NOISE AMPLIFICATION IN JOINT DOSE AND ETCH CORRECTION

A width error that dose could remove may look much like one that an etch step could remove. The more alike the two patterns are, the more noisily a fit can divide an error between them. Six problems turn this statement into a formula and apply it to spacer patterning. At each "Predict" line, cover what follows and commit to an answer.

CONVENTIONS

There are n features. Feature i has width error eᵢ, measured width minus target, in nm. The dose change x is in percent of the nominal dose and the etch change y is in nm. Both are changes from nominal settings, so both can have either sign.

Widths respond linearly. A change x adds Dᵢx to width i, and a change y adds Hᵢy. The lists D, H and e are vectors with n entries. A dot marks the sum of products, D·H = Σ DᵢHᵢ, and |D|² = D·D. Neither D nor H is zero, and they are not parallel. The angle θ between them follows from

cos θ = D·H / (|D| |H|).

The units of D and H cancel in this ratio.

Let x₀ and y₀ be the settings that would cancel the systematic error. The measured errors are then

e = −D x₀ − H y₀ + η.

The noise entries ηᵢ are independent, with mean zero and the same standard deviation u. D and H are known without error.

PROBLEM 1. ONE KNOB

Suppose that y₀ = 0 and that dose is the one knob in use. Find the dose setting x₁ that minimises |e + D x|², and its variance.

Predict: if every feature is measured twice, with independent noise, what happens to the variance?

Solution. Set the derivative with respect to x to zero:

2 D·(e + D x) = 0, so x₁ = −D·e / |D|².

Insert e with y₀ = 0:

x₁ = x₀ − D·η / |D|².

The mean of x₁ is x₀. Independent noise terms add in variance, each weighted by the square of its coefficient:

Var(x₁) = u² Σ Dᵢ² / |D|⁴ = u² / |D|².

Measuring every feature twice doubles |D|² and halves the variance. The length of D thus measures how strongly the data hold the dose.

PROBLEM 2. WHAT THE ETCH KNOB TAKES AWAY

Now both knobs are free. For a fixed dose x, find the best etch setting, and show which part of D is left to determine the dose.

Predict: the etch knob can cancel any error pattern along H. Which part of D can it not imitate?

Solution. For fixed x, the derivative of |e + D x + H y|² with respect to y vanishes when

H·(e + D x + H y) = 0, so y = −H·(e + D x) / |H|².

Putting this y back subtracts from e + D x its component along H. For any vector v, write

v⊥ = v − H (H·v) / |H|²,

which is perpendicular to H. The quantity left to minimise over x is

|e⊥ + D⊥ x|².

The dose is therefore determined through D⊥, the part of D perpendicular to H. Its squared length is

|D⊥|² = |D|² − (D·H)² / |H|² = |D|² (1 − cos² θ) = |D|² sin² θ.

The second knob has shortened the useful sensitivity vector from |D| to |D| sin θ.

PROBLEM 3. THE AMPLIFICATION FACTOR

Find the joint least-squares dose setting x₂ and its variance. Compare it with Problem 1 for the same features and the same noise.

Predict: Problem 2 has the form of Problem 1 with a shorter vector. Write down the variance before reading on.

Solution. The minimum over x is at

x₂ = −D⊥·e⊥ / |D⊥|² = −D⊥·e / |D⊥|².

The last step holds because e and e⊥ differ by a multiple of H, and D⊥·H = 0. Now insert e. The term in y₀ drops out for the same reason, and D⊥·D = |D⊥|², so

x₂ = x₀ − D⊥·η / |D⊥|².

The mean is x₀ for any y₀. The variance is

Var(x₂) = u² / |D⊥|² = u² / (|D|² sin² θ).

Divided by the dose-only variance u²/|D|², this gives the amplification factor

Var(x₂) / Var(x₁) = 1 / sin² θ.

The standard deviation grows by 1/|sin θ|. At θ = π/2 the factor is 1 and the second knob costs the dose setting no noise. As θ approaches 0 or π, the factor grows without bound.

PROBLEM 4. WHERE THE EXTRA NOISE GOES

Find the variance of the joint etch setting y₂ and its covariance with x₂. Then find the total squared width error that the noise in both settings puts into the measured features.

Predict: does this total also grow as 1/sin² θ?

Solution. Exchanging the roles of D and H in Problem 3 gives

Var(y₂) = u² / (|H|² sin² θ).

For the covariance, use y₂ = y₀ − H′·η / |H′|², where H′ = H − D (D·H)/|D|² is the part of H perpendicular to D. Then

Cov(x₂, y₂) = u² D⊥·H′ / (|D⊥|² |H′|²).

Since D⊥ is perpendicular to H,

D⊥·H′ = −(D·H) D⊥·D / |D|² = −(D·H) sin² θ.

With |D⊥|² |H′|² = |D|² |H|² sin⁴ θ this becomes

Cov(x₂, y₂) = −u² cos θ / (|D| |H| sin² θ).

Dividing by the two standard deviations gives a correlation of −cos θ. When the sensitivity vectors point in similar directions, an excess of one knob tends to come with a deficit of the other.

Let δx = x₂ − x₀ and δy = y₂ − y₀. The width errors they cause are D δx + H δy, with mean squared length

|D|² Var(x₂) + |H|² Var(y₂) + 2 D·H Cov(x₂, y₂)
= (u² / sin² θ)(1 + 1 − 2 cos² θ)
= 2u².

The angle has cancelled. The two setting errors offset each other on the features used in the fit. A feature outside the fit, with dose sensitivity d and no etch sensitivity, has no such offset. It receives the variance d² Var(x₂), with the full factor 1/sin² θ.

PROBLEM 5. WHEN THE SECOND KNOB PAYS

Suppose y₀ is not zero, but dose-only fitting is used anyway. Compare the mean squared errors of x₁ and x₂ about x₀.

Predict: one estimate is noisier and the other is biased. Which quantity should y₀ be compared with?

Solution. With y₀ retained, the formula of Problem 1 gives

x₁ = x₀ + (D·H / |D|²) y₀ − D·η / |D|².

The middle term is a bias: dose is being asked to repair an etch error. The mean squared error of x₁ is

u²/|D|² + (D·H)² y₀² / |D|⁴.

Subtract the mean squared error of x₂, which is u²/(|D|² sin² θ), and collect terms:

difference = ((D·H)² / |D|⁴) · [ y₀² − u² / (|H|² sin² θ) ].

The subtracted term in the bracket is Var(y₂) from Problem 4. For D·H ≠ 0, joint fitting therefore gives the smaller mean squared dose error when

|y₀| > u / (|H| |sin θ|).

In words, the etch error must exceed the standard deviation with which the joint fit can find it. For D·H = 0 the two dose settings have equal mean squared errors.

PROBLEM 6. MANDREL AND SPACER-DEFINED SPACES

Mandrels of width m stand at pitch p. A spacer of thickness s covers each sidewall, and the mandrels are then removed. Two kinds of space result: a core space where a mandrel stood, and a gap space between the spacers of neighbouring mandrels.

In the model, a dose increase of x narrows the mandrel by a x, while p and s stay fixed. The etch trim removes an extra thickness y from the outer sidewall of each spacer, the one facing the gap, and f y from the inner sidewall. Trimming with the mandrel in place has f = 0, because the mandrel covers the inner sidewall. Equal trimming of both sidewalls after mandrel removal has f = 1.

One core space and one gap space are measured at each of N sites, with independent noise u on each space. Find the amplification factor, then evaluate the case below.

Predict: which trim, f = 0 or f = 1, lets the dose be found with less noise?

Solution, step 1: sensitivities. The two spaces are

core = m − a x + 2 f y
gap = p − (m − a x) − 2(s − y) = p − m − 2s + a x + 2y.

Listing core first, each site contributes the entries (−a, a) to D and (2f, 2) to H. Dose moves the two spaces in opposite directions, while a trim with f = 1 moves them together.

Step 2: angle. Summed over N sites,

|D|² = 2N a²
|H|² = 4N (1 + f²)
D·H = 2N a (1 − f).

Hence cos² θ = (1 − f)² / (2(1 + f²)), and

sin² θ = (1 + f)² / (2(1 + f²)).

The number of sites cancels: more sites reduce the noise but leave the angle unchanged. The amplification factor is

1/sin² θ = 2(1 + f²) / (1 + f)².

f = 0: factor 2
f = 1/2: factor 10/9
f = 1: factor 1

The case f = 0 has a direct reading. The trim then moves the gap alone, so the gap measurement is used up in finding the trim. The core space is left to determine the dose, and half of the dose information is gone.

Step 3: numbers. Take N = 25 sites, an assumed dose sensitivity a = 0.4 nm per percent and an assumed noise u = 0.3 nm. The standard deviations of the dose setting are:

dose-only fit: 0.106 percent
joint fit, f = 0: 0.150 percent
joint fit, f = 1/2: 0.112 percent
joint fit, f = 1: 0.106 percent

Since the variance falls as 1/N, the trim with f = 0 needs twice as many sites as the trim with f = 1 to reach the same dose noise.

Predict: will the core and gap spaces themselves show this difference between f = 0 and f = 1?

Step 4: widths. They will not. The sensitivities are the same at every site, so the fit depends on the site-averaged core and gap errors. Two knobs with non-parallel sensitivities cancel these two averages completely, noise included. The averaged noise, with standard deviation u/√N = 0.0600 nm, is thereby passed with reversed sign into each kind of space, whatever the value of f.

The difference appears in a feature outside the fit. Consider a resist line printed in the same exposure and judged before any spacer step, with an assumed dose sensitivity of magnitude d = 0.6 nm per percent. The noise in the dose setting gives its width a standard deviation of 0.0900 nm for f = 0 and 0.0636 nm for f = 1.

Step 5: is the trim worth fitting? From |H|² sin² θ = 2N (1 + f)², the threshold of Problem 5 is

|y₀| > u / ((1 + f) √(2N)).

For f = 0 this is 0.0424 nm. The bias of the dose-only setting is (1 − f) y₀ / a. Two assumed trim errors lie on either side of the threshold:

y₀ = 0.2 nm: root-mean-square dose error 0.511 percent with the dose-only fit, 0.150 percent with the joint fit.
y₀ = 0.03 nm: 0.130 percent with the dose-only fit, 0.150 percent with the joint fit.

The larger trim error justifies the noisier joint fit, and the smaller one does not. For f = 1 the bias is zero and the amplification factor is 1, so the dose setting has the same mean squared error with either fit. The joint fit then supplies the trim correction at no cost in dose noise.

The dose-only curve starts below the joint-fit line and crosses it at the threshold, |y₀| = 0.0424 nm. Plotted is the root-mean-square dose error against the size of the trim error for f = 0, with N = 25, a = 0.4 nm per percent and u = 0.3 nm held fixed. The joint fit keeps the same error throughout, while the bias makes the dose-only error rise ever further above it beyond the crossing.

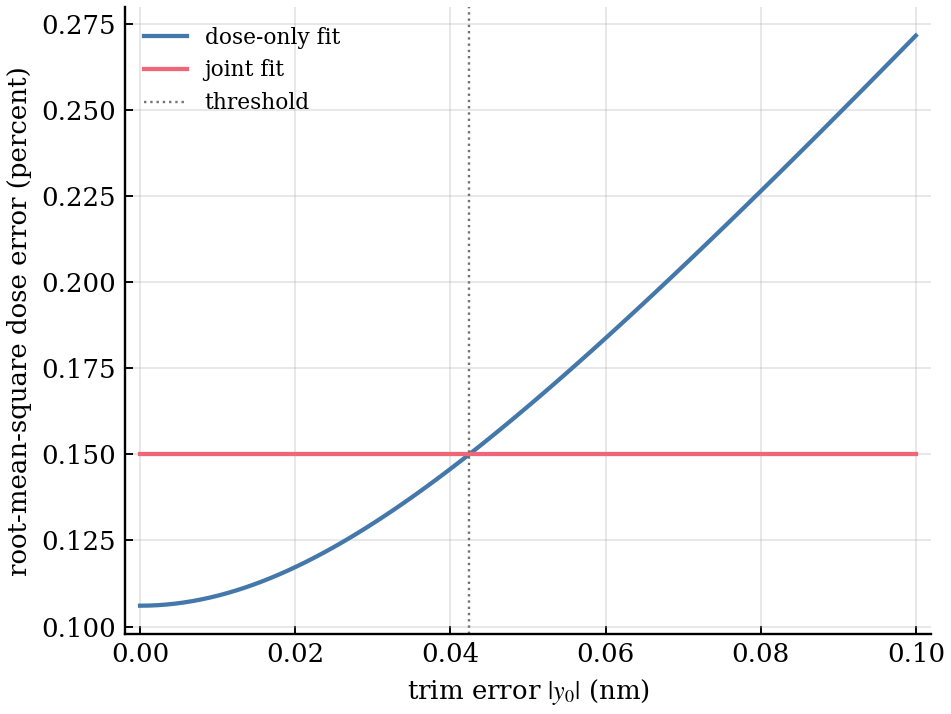

